# Apparent permittivity of a film with series dead layers

A capacitor of area $A$ has a dielectric film of thickness $t$ between two parallel electrodes. Its apparent relative permittivity $\varepsilon_{app}$ is defined by $C=\varepsilon_0\varepsilon_{app}A/t$, as if the film were uniform. A dead layer is a sheet of the film next to an electrode whose relative permittivity $\varepsilon_d$ is lower than the value $\varepsilon_b$ of the interior. The problems below find how such layers enter $\varepsilon_{app}$, and what a series of films of different thickness reveals about them.

Conventions: SI units are used, and every $\varepsilon$ except $\varepsilon_0$ is a relative permittivity. Thicknesses include the dead layers, so $t$ is the whole film and $t\ge d$, where $d$ is the total thickness of the dead layers.

Premises: the layers are flat, the fields are normal to them, and edge fields are left out. Each permittivity is independent of field. The boundaries inside the film carry no free charge. The electrodes are equipotential planes, except in part (c) of Problem 4 and where Problem 8 refers to it.

## Problem 1: Layers in series

A stack has layers $i=1,2,\dots$ of thickness $t_i$ and permittivity $\varepsilon_i$. Find the length

$$y=\frac{\varepsilon_0A}{C},$$

which is the inverse capacitance scaled by $\varepsilon_0A$. Extend the result to a permittivity $\varepsilon(z)$ that varies with depth $z$.

**Solution.** Let the electrodes carry the charges $+Q$ and $-Q$. Gauss's law, applied to a flat box with one face in the positive electrode and the other in the film, gives the displacement $D=Q/A$. With no free charge inside the film, $D$ has this value in every layer.

The field in layer $i$ is $E_i=D/(\varepsilon_0\varepsilon_i)$, and the voltage is the sum of the drops:

$$V=\sum_iE_it_i=\frac{Q}{\varepsilon_0A}\sum_i\frac{t_i}{\varepsilon_i}.$$

Since $C=Q/V$,

$$y=\sum_i\frac{t_i}{\varepsilon_i}.$$

For a varying permittivity, cut the film into thin slices. The sum becomes

$$y=\int_0^t\frac{dz}{\varepsilon(z)}.$$

The order of the layers does not enter the sum. Moving a layer from one electrode to the other leaves the capacitance unchanged.

The definition of $\varepsilon_{app}$ gives $y=t/\varepsilon_{app}$. The apparent permittivity is therefore the harmonic mean of $\varepsilon(z)$ over the thickness.

## Problem 2: The apparent permittivity

A film of total thickness $t$ has dead layers of total thickness $d$ and permittivity $\varepsilon_d$. The rest has permittivity $\varepsilon_b$. Find $\varepsilon_{app}$. At what thickness does it equal half of $\varepsilon_b$?

**Solution.** The interior has the thickness $t-d$. Problem 1 gives

$$\frac{t}{\varepsilon_{app}}=\frac{t-d}{\varepsilon_b}+\frac{d}{\varepsilon_d}
=\frac{t}{\varepsilon_b}+d\left(\frac1{\varepsilon_d}-\frac1{\varepsilon_b}\right).$$

The last term is the extra length that the dead layers add to $y$. Call it

$$s=d\left(\frac1{\varepsilon_d}-\frac1{\varepsilon_b}\right).$$

The subtraction of $1/\varepsilon_b$ matters because the dead layers replace interior material: they are part of $t$ and are not added to it.

Now define the offset thickness

$$t_0=\varepsilon_bs=d\left(\frac{\varepsilon_b}{\varepsilon_d}-1\right).$$

Then $t/\varepsilon_{app}=(t+t_0)/\varepsilon_b$, so

$$\varepsilon_{app}=\varepsilon_b\,\frac{t}{t+t_0}.$$

This rises with $t$ and tends to $\varepsilon_b$ for thick films. At the lower end, $t=d$, the whole film is dead and the formula returns $\varepsilon_{app}=\varepsilon_d$.

Half of $\varepsilon_b$ is reached at $t=t_0$. This thickness must not be smaller than $d$, which requires $\varepsilon_b\ge2\varepsilon_d$. When $\varepsilon_b<2\varepsilon_d$, even a fully dead film has more than half of the interior permittivity.

## Problem 3: The straight line and its premises

Films of several thicknesses are made with the same $\varepsilon_b$, $\varepsilon_d$ and $d$.

(a) What are the slope and intercept of $A/C$ plotted against $t$?

(b) What happens if the dead layers thicken with the film as $d=d_0+ft$, with $f$ constant?

(c) What happens if the thickness gauge reads $t'=t+\delta$, with the same error $\delta$ for each film?

**Solution.** (a) Dividing $y=t/\varepsilon_b+s$ by $\varepsilon_0$ gives

$$\frac AC=\frac{t}{\varepsilon_0\varepsilon_b}+\frac{s}{\varepsilon_0}.$$

The slope is $1/(\varepsilon_0\varepsilon_b)$ and yields $\varepsilon_b$. The intercept is $s/\varepsilon_0$ and yields $s$. Extended to the left, the line meets the thickness axis at $t=-t_0$, so $t_0$ can be read directly from the plot.

(b) Inserting $d=d_0+ft$ gives

$$y=t\left[\frac1{\varepsilon_b}+f\left(\frac1{\varepsilon_d}-\frac1{\varepsilon_b}\right)\right]+d_0\left(\frac1{\varepsilon_d}-\frac1{\varepsilon_b}\right).$$

The plot is still straight. For $f>0$ its slope is larger than $1/\varepsilon_b$, and the permittivity read from it is too low. Straightness alone therefore does not prove that $d$ is constant. The reading of the slope as $1/\varepsilon_b$ rests on that premise.

(c) With $t=t'-\delta$,

$$y=\frac{t'}{\varepsilon_b}+s-\frac{\delta}{\varepsilon_b}.$$

The slope keeps its value. The offset thickness read from the plot is $t_0-\delta$, so a gauge that reads too high makes the dead layers look weaker than they are.

## Problem 4: What the intercept leaves open

The plot has given $\varepsilon_b$ and a positive $s$.

(a) Which pairs $(d,\varepsilon_d)$ agree with it?

(b) Find bounds on both quantities, given that $\varepsilon_d\ge1$ and that the thinnest film, of thickness $t_{min}$, still contains the full dead layers.

(c) How do unequal dead layers and a series capacitance in the electrodes change the reading?

**Solution.** (a) The thickness and permittivity of the dead layers enter $y$ through $s$ and in no other way. Solving the definition of $s$ for $\varepsilon_d$ gives

$$\varepsilon_d=\frac{1}{1/\varepsilon_b+s/d}=\frac{\varepsilon_b}{1+t_0/d}.$$

Each allowed $d$ has its own $\varepsilon_d$, and all these pairs produce the same line. More films of other thicknesses, all with $t\ge d$, sharpen $\varepsilon_b$ and $s$ but do not separate $d$ from $\varepsilon_d$.

(b) Solved for the thickness, the same relation reads

$$d=\frac{s}{1/\varepsilon_d-1/\varepsilon_b}.$$

The smallest $d$ belongs to the smallest $\varepsilon_d$. With $\varepsilon_d\ge1$,

$$d\ge\frac{s}{1-1/\varepsilon_b}.$$

In the other direction, $\varepsilon_d$ grows with $d$, and $d\le t_{min}$. Hence

$$\varepsilon_d\le\frac{\varepsilon_b}{1+t_0/t_{min}}.$$

By Problem 2, the right-hand side is the apparent permittivity of the thinnest film. The dead layers cannot have a higher permittivity than that film appears to have.

(c) Let the two dead layers have thicknesses $d_1,d_2$ and permittivities $\varepsilon_1,\varepsilon_2$. Let the electrodes add a series capacitance $c_e$ per area, independent of $t$. The sum of Problem 1 becomes

$$y=\frac t{\varepsilon_b}+\sum_{j=1}^{2}d_j\left(\frac1{\varepsilon_j}-\frac1{\varepsilon_b}\right)+\frac{\varepsilon_0}{c_e}.$$

The slope is unchanged. The intercept is now a sum of three terms, and the plot gives their total. The electrode term has no subtraction of $1/\varepsilon_b$, because it takes no thickness from the film. When this term is zero, the bounds of part (b) hold for the total thickness $d=d_1+d_2$ and for the combined permittivity $\varepsilon_d$ defined by $d/\varepsilon_d=d_1/\varepsilon_1+d_2/\varepsilon_2$.

## Problem 5: A graded dead layer

At each electrode the permittivity rises linearly from $\varepsilon_s$ at the surface to $\varepsilon_b$ at depth $w$. The film has $t\ge2w$. Find $s$, and the uniform dead layers of the same total thickness $d=2w$ that have the same effect.

**Solution.** Near one electrode, $\varepsilon(z)=\varepsilon_s+(\varepsilon_b-\varepsilon_s)z/w$. Its contribution to $y$ is

$$\int_0^w\frac{dz}{\varepsilon(z)}=w\,\frac{\ln(\varepsilon_b/\varepsilon_s)}{\varepsilon_b-\varepsilon_s}.$$

Interior material of the same thickness would contribute $w/\varepsilon_b$. The two electrodes together add the excess

$$s=2w\left[\frac{\ln(\varepsilon_b/\varepsilon_s)}{\varepsilon_b-\varepsilon_s}-\frac1{\varepsilon_b}\right].$$

Comparison with $s=d(1/\varepsilon_d-1/\varepsilon_b)$ at $d=2w$ gives

$$\varepsilon_d=\frac{\varepsilon_b-\varepsilon_s}{\ln(\varepsilon_b/\varepsilon_s)}.$$

This is the logarithmic mean of $\varepsilon_s$ and $\varepsilon_b$. The excess $s$ is independent of $t$, so graded layers also give a straight line with slope $1/\varepsilon_b$. The plot does not distinguish a gradual change from an abrupt one.

## Problem 6: Voltage and field in the dead layers

A voltage $V$ is applied to the film of Problem 2. Find the field in the interior, the field in the dead layers, and the share of $V$ that falls across the dead layers. Which of these follow from the line?

**Solution.** From Problem 1, $D=\varepsilon_0V/y$, with $y=(t+t_0)/\varepsilon_b$. The interior field is

$$E_b=\frac{D}{\varepsilon_0\varepsilon_b}=\frac{V}{t+t_0}.$$

Continuity of $D$ gives $E_d=E_b\,\varepsilon_b/\varepsilon_d$. Since $\varepsilon_b/\varepsilon_d=1+t_0/d$,

$$E_d=\frac{V}{t+t_0}\left(1+\frac{t_0}{d}\right).$$

The share of the voltage is

$$\frac{E_dd}{V}=\frac{d+t_0}{t+t_0}.$$

The interior field contains $t$ and $t_0$, both known from the plot. The other two results also contain $d$, which is not known. For a fixed line, thinner dead layers mean a higher field in them, because their permittivity must then be lower.

## Problem 7: Reading the line for a BaSrTiO3 capacitor

A model capacitor represents BaSrTiO3 between two Pt electrodes. Four films with the same $\varepsilon_b$ and the same series excess $s$ have the capacitances per area listed below. The readings are invented for this problem, so the results belong to the model and are not properties of the real materials. Find $\varepsilon_b$, $s$ and $t_0$ by a least-squares line.

| $t$ (nm) | $C/A$ (µF/cm²) |
|---|---|
| 20 | 9.30 |
| 40 | 6.13 |
| 60 | 4.52 |
| 80 | 3.62 |

**Solution.** First convert each reading to $y_i=\varepsilon_0A/C_i$. Then choose the slope $m$ and intercept $s$ that minimise

$$\sum_i(y_i-s-mt_i)^2,$$

with equal weight for each $y_i$. Setting the derivative with respect to $s$ to zero gives $s=\bar y-m\bar t$, where bars denote means over the films. Inserting this and setting the derivative with respect to $m$ to zero gives

$$m=\frac{\sum_i(t_i-\bar t)(y_i-\bar y)}{\sum_i(t_i-\bar t)^2}.$$

The results are:

- slope $m$ = 0.00250, hence $\varepsilon_b=1/m$ = 400
- intercept $s$ = 0.0451 nm
- offset thickness $t_0=s/m$ = 18.1 nm

The next table compares the apparent permittivity from each reading, $t_i/y_i$, with the value $\varepsilon_bt_i/(t_i+t_0)$ from the line.

| $t$ (nm) | $y$ (nm) | $\varepsilon_{app}$, reading | $\varepsilon_{app}$, line |
|---|---|---|---|
| 20 | 0.0952 | 210 | 210 |
| 40 | 0.144 | 277 | 276 |
| 60 | 0.196 | 306 | 308 |
| 80 | 0.245 | 327 | 327 |

The line reproduces each reading within 1 percent. One interior permittivity and one intercept therefore account for the whole fall of $\varepsilon_{app}$ in the thinner films of this model.

The film thickness $t$ is varied in the plot of $y=\varepsilon_0A/C$, which shows the four readings and the least-squares line, with $\varepsilon_b$ = 400 and $s$ = 0.0451 nm held fixed. Extended to the left of the readings, the line crosses $t=0$ at the height $s$ and reaches $y=0$ at $t=-t_0$ = −18.1 nm.

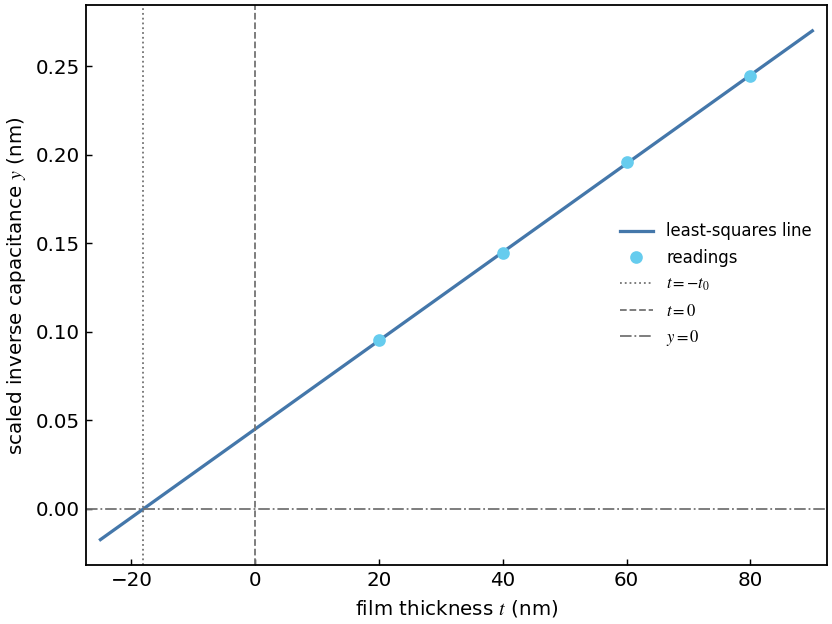

## Problem 8: What can be said about this capacitor

Use the line of Problem 7.

(a) Find the bounds on $d$ and $\varepsilon_d$, taking the electrodes as equipotential planes.

(b) Take trial values of 1, 2 and 4 nm for $d$. Find $\varepsilon_d$, and the field and voltage share in the dead layers when 1 V is applied to the 20 nm film.

(c) Predict the capacitance per area of a 10 nm film.

(d) Find two other structures that give the same line: graded layers with an assumed surface permittivity of 10, and a uniform film with a series capacitance in the electrodes.

**Solution.** (a) Problem 4 gives $d\ge$ 0.0452 nm from $\varepsilon_d\ge1$. The thinnest film gives $d\le$ 20 nm and $\varepsilon_d\le$ 210. Within these limits the readings leave the pair free to move along one curve.

(b) The interior field is $V/(t+t_0)$ = 0.263 MV/cm for each trial value. The other quantities follow from Problems 4 and 6:

| $d$ (nm) | $\varepsilon_d$ | $E_d$ (MV/cm) | voltage share |
|---|---|---|---|
| 1 | 21.0 | 5.01 | 0.501 |
| 2 | 39.9 | 2.64 | 0.527 |
| 4 | 72.6 | 1.45 | 0.580 |

From the first row to the last, the field falls by a factor of 3.46, while the voltage share rises by a factor of 1.16. An estimate of the field in the dead layers thus needs a separate determination of $d$ or $\varepsilon_d$.

(c) The prediction needs no such determination, provided that the new film has the same dead layers and $d\le$ 10 nm. From $C/A=\varepsilon_0\varepsilon_b/(t+t_0)$, the capacitance per area is 12.6 µF/cm². The apparent permittivity is 143. All three pairs in the table lead to this same result, because they share one value of $s$.

(d) For the graded layers, solve the result of Problem 5 for the width:

$$w=\frac{s}{2}\left[\frac{\ln(\varepsilon_b/\varepsilon_s)}{\varepsilon_b-\varepsilon_s}-\frac1{\varepsilon_b}\right]^{-1}.$$

This gives $w$ = 3.24 nm at each electrode. The two graded regions together fit into the thinnest film, as Problem 5 requires.

For a film without dead layers, part (c) of Problem 4 leaves $\varepsilon_0/c_e$ as the whole intercept. The electrodes must then supply $c_e=\varepsilon_0/s$ = 19.6 µF/cm², both electrodes taken together in series.

Abrupt layers, graded layers and electrode capacitance thus all yield

$$\frac{t}{\varepsilon_{app}}=\frac{t}{\varepsilon_b}+s$$

with the same two numbers. Since the series excess is the same in all four films, the slope fixes the interior permittivity and the intercept fixes that excess. For abrupt dead layers between equipotential electrodes, it is the combination $d(1/\varepsilon_d-1/\varepsilon_b)$.